\section*{How many implanted positrons return to the surface?}

A positron beam enters ion-implanted silicon through the plane $z=0$, and depth $z$ is positive into the solid. The implantation has left a uniform vacancy-rich layer. After stopping, each positron diffuses with coefficient $D$ in zero electric field. It annihilates in the bulk state at rate $\lambda_{\mathrm B}$ and is trapped by vacancies at rate $k$. A trapped positron does not escape, and a positron that reaches the surface is absorbed there. The layer is first taken as a half-space; a finite thickness is treated near the end.

The return fraction $J$ is the probability that a stopped positron reaches the surface before it annihilates or is trapped. The stopping depths follow
\begin{equation}
P(z)=\frac{2z}{z_0^2}\,e^{-z^2/z_0^2},\qquad \int_0^\infty P(z)\,dz=1 .
\end{equation}

\subsection*{Step 1: one loss rate, one length}

\textbf{Predict:} annihilation and trapping both end the walk. How do their rates combine?

They are independent and compete, so they add to $\Gamma=\lambda_{\mathrm B}+k$. Let $g(x)$ be the probability of reaching a chosen boundary before loss, starting from $x$. During a short time $dt$ the positron survives with probability $1-\Gamma\,dt$, and diffusion changes the mean of $g$ by $D g''\,dt$. Hence $g=(1-\Gamma\,dt)(g+Dg''\,dt)$, and to first order in $dt$
\begin{equation}
L^2 g''=g,\qquad L=\sqrt{\frac{D}{\lambda_{\mathrm B}+k}} .
\end{equation}

\subsection*{Step 2: a model with one interior site}

Put one site at depth $d$, midway between the surface and the plane $2d$. From this site there are three outcomes: the positron reaches $0$ first, reaches $2d$ first, or is lost on the way.

\textbf{Predict:} which of the first two outcomes is more probable?

Neither, by mirror symmetry about $d$. The probability of reaching either plane satisfies $L^2g''=g$ with $g(0)=g(2d)=1$, so
\begin{equation}
g(x)=\frac{\cosh[(x-d)/L]}{\cosh(d/L)} .
\end{equation}
Each plane receives half of $g(d)$:
\begin{equation}
q=\frac{1}{2\cosh(d/L)} ,
\end{equation}
and the loss probability is $1-2q$.

Now let $r$ be the probability of ever reaching the surface from the site. A positron that arrives at $2d$ has to climb a distance $d$ twice.

\textbf{Predict:} what is its chance of returning from $2d$?

The layer is uniform and the walk has no memory, so each climb succeeds with probability $r$ and the chance is $r^2$. The site therefore obeys
\begin{equation}
r=q+q\,r^2 .
\end{equation}
This is $r^2-2r\cosh(d/L)+1=0$. The two roots are positive and have product 1. A probability cannot exceed 1, which selects
\begin{equation}
r=\cosh(d/L)-\sqrt{\cosh^2(d/L)-1}=e^{-d/L} .
\end{equation}
The spacing $d$ was arbitrary, so the one-site model gives the return probability of the continuous half-space exactly, for every starting depth.

\subsection*{Step 3: from one depth to the beam}

\textbf{Predict:} how does the one-site answer become the answer for a beam?

Place the site at each stopping depth in turn, $d=z$, and average with weight $P(z)$. With $u=z/z_0$ and $a=z_0/L$,
\begin{equation}
J=\int_0^\infty 2u\,e^{-u^2}e^{-au}\,du .
\end{equation}
Since $2u\,e^{-u^2}=-\,d(e^{-u^2})/du$, integration by parts gives
\begin{equation}
J=1-a\int_0^\infty e^{-u^2-au}\,du .
\end{equation}
Completing the square, $u^2+au=(u+a/2)^2-a^2/4$, turns the remaining integral into a complementary error function:
\begin{equation}
J=1-\frac{\sqrt{\pi}}{2}\,a\,e^{a^2/4}\,\mathrm{erfc}\!\left(\frac a2\right),\qquad a=\frac{z_0}{L} .
\end{equation}

\textbf{Predict:} what happens for very long and very short $L$?

For $a\to0$, $J=1-\sqrt{\pi}\,a/2+O(a^2)$, so every positron returns in the limit. For any $a>0$, replacing $e^{-u^2}$ by 1 in the integral for $J$ gives the bound $J<2/a^2$, so the return fraction vanishes as $L\to0$.

\subsection*{Step 4: numbers}

The model layer has assumed values $D=$ 2 cm$^2$/s, $\lambda_{\mathrm B}=$ 5 ns$^{-1}$, $k=$ 75 ns$^{-1}$ and $z_0=$ 100 nm. A reference half-space has the same values except $k=0$.

\textbf{Predict:} traps multiply the total loss rate by 16. By what factor does $a$ grow?

It grows by the square root, 4. For the single site, choose the mean stopping depth
\begin{equation}
\bar z=\int_0^\infty zP(z)\,dz=\frac{\sqrt{\pi}}{2}\,z_0 ,
\end{equation}
which is 88.6 nm here.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & $k=0$ & with traps\\
\hline
$L$ (nm) & 200 & 50\\
$a$ & 0.500 & 2\\
$q$ for $d=\bar z$ & 0.455 & 0.165\\
loss probability $1-2q$ & 0.0907 & 0.670\\
$r$ for $d=\bar z$ & 0.642 & 0.170\\
$J$ for the full profile & 0.659 & 0.242\\
\hline
\end{tabular}
\end{center}

\textbf{Predict:} why is $J$ larger than $r$ in both columns?

The function $e^{-z/L}$ is strictly convex. By Jensen's inequality its average over a spread of depths exceeds its value at the mean depth. A site fixed at $\bar z$ thus describes a beam stopped at one depth, while the profile needs the average over sites.

That average can be taken numerically, with $r$ from the quadratic equation at each depth. For the layer with traps it gives 0.24213; the closed formula gives 0.24213.

How does the return fraction fall as the trapping rate grows, and how closely does a single site at $\bar z$ follow it? The plot shows $J$ for the full profile and $r$ for $d=\bar z$ against $k$, with $D=$ 2 cm$^2$/s, $\lambda_{\mathrm B}=$ 5 ns$^{-1}$ and $z_0=$ 100 nm held fixed. Both curves fall most steeply at small $k$; they start close together, then separate, with $J$ above $r$ throughout.

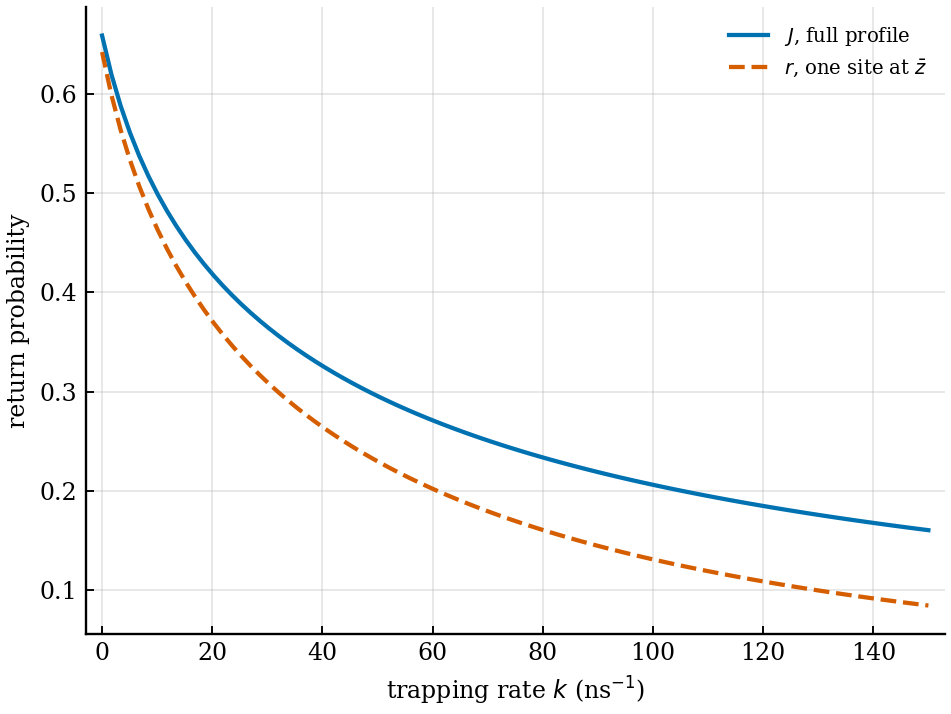

\subsection*{Step 5: a layer of finite thickness}

Let the vacancy-rich layer end at depth $W$. Its thickness matters to a positron that reaches $W$ or stops beyond it.

\textbf{Predict:} which base would send the most positrons back?

A base without loss that returns every positron to the layer. Then $L^2p''=p$ with $p(0)=1$ and $p'(W)=0$, so the return probability from $W$ is
\begin{equation}
p(W)=\frac{1}{\cosh(W/L)} .
\end{equation}
The half-space value $e^{-W/L}$ is smaller than this. Paths that stay above $W$ contribute equally to both problems, hence
\begin{equation}
|J_{\mathrm{layer}}-J|\le\frac{1}{\cosh(W/L)} .
\end{equation}
For a given $W=$ 500 nm and the trapped value of $L$, the bound is 0.00908 percentage points.

\subsection*{Step 6: read the result backwards}

\textbf{Try it:} a made-up reading gives $J=$ 0.4, with the same $D$, $\lambda_{\mathrm B}$ and $z_0$, in a half-space. Find $k$.

The integral for $J$ decreases steadily from 1 to 0 as $a$ grows, so one value of $a$ fits the reading: $a=$ 1.19. Solving $a=z_0/L$ for the trapping rate,
\begin{equation}
k=\frac{D a^2}{z_0^2}-\lambda_{\mathrm B} ,
\end{equation}
which gives 23.1 ns$^{-1}$ for the model layer.